\section*{Charging a porous double-layer electrode: the two-cell ladder}

\subsection*{Model and conventions}

A porous titanium nitride film serves as the electrode of an on-chip capacitor. It fills $0<x<L$, with free electrolyte at $x=0$ and the current collector at $x=L$. The solid has potential $\phi_1$ and effective conductivity $\sigma$; the electrolyte in the pores has $\phi_2$ and $\kappa$. The pore wall has area $a$ per electrode volume and capacitance $C$ per wall area. All four parameters are constant, no charge crosses the wall, and the film starts uncharged.

The current density $I$, per area of the film's face, is positive when it enters at the collector and leaves through the electrolyte at $x=0$. The voltage is $V=\phi_1(L)-\phi_2(0)$, and $\eta=\phi_1-\phi_2$. Define
\begin{equation}
\rho=\frac1\kappa+\frac1\sigma,\qquad \delta=\frac1\kappa-\frac1\sigma,\qquad \tau=aCL^2\rho .
\end{equation}

Cut the film into two equal cells and place each cell's capacitance, $aCL/2$, at its centre. The centres are joined by $L/(2\kappa)$ in the electrolyte and $L/(2\sigma)$ in the solid (resistance times area). A half-cell $L/(4\kappa)$ leads from cell 1 to $x=0$, and a half-cell $L/(4\sigma)$ from cell 2 to the collector.

\subsection*{Voltage step on two cells}

Let $\sigma\to\infty$, so that $\tau=aCL^2/\kappa$, and hold $V$ constant from $t=0$. With $u_j=V-\eta_j$, Kirchhoff's current law gives
\begin{equation}
\tau\frac{d}{dt}\begin{pmatrix}u_1\\u_2\end{pmatrix}
=-\begin{pmatrix}12&-4\\-4&4\end{pmatrix}\begin{pmatrix}u_1\\u_2\end{pmatrix},
\qquad u_1(0)=u_2(0)=V .
\end{equation}
The matrix has eigenvalues $8\mp4\sqrt2$ with eigenvectors $(1,\,1\pm\sqrt2)$. The initial state is $V/2$ times the sum of these two vectors. The current through the half-cell is $I=4\kappa u_1/L$, hence
\begin{equation}
I=\frac{2\kappa V}{L}\left[e^{-(8-4\sqrt2)t/\tau}+e^{-(8+4\sqrt2)t/\tau}\right].
\end{equation}
Both modes carry the same weight. The time integral of $I$ is $aCLV$, the full charge.

\subsection*{Constant current on two cells}

Now let $\sigma$ be finite and $I$ constant. Let $i$ be the current that charges cell 2; cell 1 then receives $I-i$. The electrolyte link carries $i$ and the solid link $I-i$, so
\begin{equation}
\eta_2-\eta_1=\frac{L}{2\sigma}(I-i)-\frac{L}{2\kappa}\,i .
\end{equation}
Combining this with $(aCL/2)\,d\eta_2/dt=i$ and $(aCL/2)\,d\eta_1/dt=I-i$ yields
\begin{equation}
\eta_1-\eta_2=\frac{IL\delta}{4}\left(1-e^{-8t/\tau}\right),\qquad
\frac{\eta_1+\eta_2}{2}=\frac{It}{aCL}.
\end{equation}
Adding the voltage drops from $x=0$ to the collector, $V=IL\rho/4+\eta_2+iL/(2\kappa)$, gives
\begin{equation}
V=\frac{It}{aCL}+\frac38\,IL\rho-\frac{IL\delta^2}{8\rho}\,e^{-8t/\tau}.
\end{equation}
At long time a straight line remains. Its slope is set by the total capacitance and its offset by the sum $1/\kappa+1/\sigma$.

\subsection*{The general statement}

In the continuous film, let $J_1=\sigma\,\partial\phi_1/\partial x$ and $J_2=\kappa\,\partial\phi_2/\partial x$ be the currents towards $x=0$, with $J_1+J_2=I$. Charge balance is $aC\,\partial\eta/\partial t=\partial J_1/\partial x$. Differentiating $\partial\eta/\partial x=J_1/\sigma-J_2/\kappa$ gives
\begin{equation}
\frac{\partial\eta}{\partial t}=\frac{L^2}{\tau}\frac{\partial^2\eta}{\partial x^2}.
\end{equation}

\textbf{Step, $\sigma\to\infty$.} Here $\eta=V$ at $x=0$ and $\partial\eta/\partial x=0$ at $x=L$. Expanding the initial value of $V-\eta$ in $\sin[(2n+1)\pi x/(2L)]$ gives coefficients $\frac{4}{(2n+1)\pi}V$. The current $I=-\kappa\,\partial\eta/\partial x$ at $x=0$ is
\begin{equation}
I=\frac{2\kappa V}{L}\sum_{n=0}^{\infty}e^{-(2n+1)^2\pi^2t/(4\tau)} .
\end{equation}
Poisson summation rewrites the sum as
\begin{equation}
\frac12\sqrt{\frac{\tau}{\pi t}}\left[1+2\sum_{k=1}^{\infty}(-1)^k e^{-k^2\tau/t}\right],
\end{equation}
so $I\to V\sqrt{aC\kappa/(\pi t)}$ as $t/\tau\to0$.

\textbf{Constant current.} The slopes of $\eta$ at both ends are fixed, so deviations from uniform charging consist of modes $\cos(m\pi x/L)$, $m\ge1$, which decay at the rates $m^2\pi^2/\tau$. What remains is $J_1=Ix/L$ and $J_2=I(1-x/L)$. Subtracting the mean of $\eta$, which is $It/(aCL)$, from $V$ leaves
\begin{equation}
\int_0^L\frac{x}{L}\frac{J_1}{\sigma}\,dx+\int_0^L\left(1-\frac xL\right)\frac{J_2}{\kappa}\,dx=\frac{IL\rho}{3},
\end{equation}
and therefore, at long time,
\begin{equation}
V=\frac{It}{aCL}+\frac{IL}{3}\left(\frac1\kappa+\frac1\sigma\right).
\end{equation}

\subsection*{From two cells to the film}

For $N$ equal cells and a voltage step, the modes are $u_j=\sin[(j-\tfrac12)\theta_n]$ with $\theta_n=(2n+1)\pi/(2N)$. Projecting the uniform initial state on them gives each mode the share $V/N$ of $u_1$. The first half-cell has conductance $2N\kappa/L$, so
\begin{equation}
I=\frac{2\kappa V}{L}\sum_{n=0}^{N-1}e^{-\lambda_nt},\qquad
\lambda_n=\frac{4N^2}{\tau}\sin^2\frac{(2n+1)\pi}{4N}.
\end{equation}
The prefactor is independent of $N$, and $\lambda_n\to(2n+1)^2\pi^2/(4\tau)$ as $N\to\infty$.

For constant current at long time, the $k$th solid link carries $kI/N$, and the electrolyte links carry the same set of currents in reverse order. Averaging the voltage drops over the cells gives the offset
\begin{equation}
IL\rho\left[\frac1{2N}+\frac1N\sum_{k=1}^{N-1}\frac{k^2}{N^2}\right]=IL\rho\left(\frac13+\frac1{6N^2}\right),
\end{equation}
which is $3/8$ of $IL\rho$ for $N=2$ and tends to $1/3$.

\subsection*{Numbers}

The model film has these assumed parameters: $L=$ 10 $\mu$m, $a=$ 0.1 nm$^{-1}$, $C=$ 10 $\mu$F cm$^{-2}$, $\kappa=$ 0.1 S m$^{-1}$ and, for constant current, $\sigma=$ 0.5 S m$^{-1}$.

For a step of 0.1 V with $\sigma\to\infty$, $\tau$ is 10.0 ms. The slowest rate times $\tau$ is 2.34 for two cells and 2.47 for the film. The currents, in mA cm$^{-2}$, are:

\begin{center}
\begin{tabular}{cccc}
$t$ (ms) & two cells & film & short-time law\\
\hline
0.1 & 370 & 564 & 564\\
2 & 138 & 124 & 126\\
10 & 19.2 & 17.0 & 56.4
\end{tabular}
\end{center}

In the first row the film follows the short-time law, while the two-cell current is smaller: it cannot exceed its initial value $4\kappa V/L$, here 400 mA cm$^{-2}$. In the last row the two-cell result is closer to the film than the short-time law is.

At which times do the two cells and the short-time law each follow the current of the film? The plot shows the three currents after a step of 0.1 V with $\sigma\to\infty$ and the values of $L$, $a$, $C$ and $\kappa$ given above. The film follows the $t^{-1/2}$ line at first and drops below it before $t=\tau$, whereas the two-cell curve starts from a plateau, crosses the film's curve and then falls off with it, staying somewhat above.

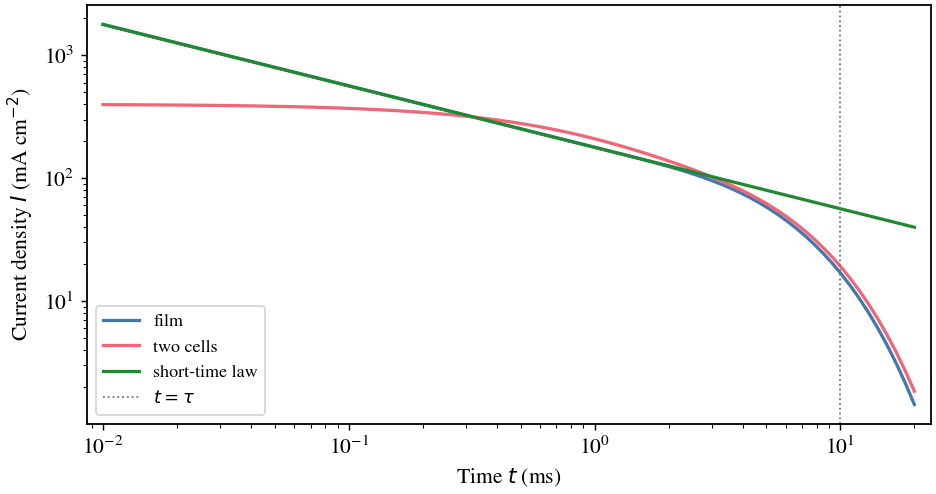

For a constant current of 10 mA cm$^{-2}$ and finite $\sigma$, $\tau$ is 12.0 ms. After 50 ms the capacitive term $It/(aCL)$ is 50.0 mV in both models. The offset is 4.50 mV for two cells and 4.00 mV for the film, a ratio of $9/8$.

Two cells thus reproduce the prefactor of the step current, the total charge, the slope at constant current and the combination $1/\kappa+1/\sigma$. The decay rates and the factor $1/3$ are reached as $N\to\infty$, and the $t^{-1/2}$ law needs the infinite sum.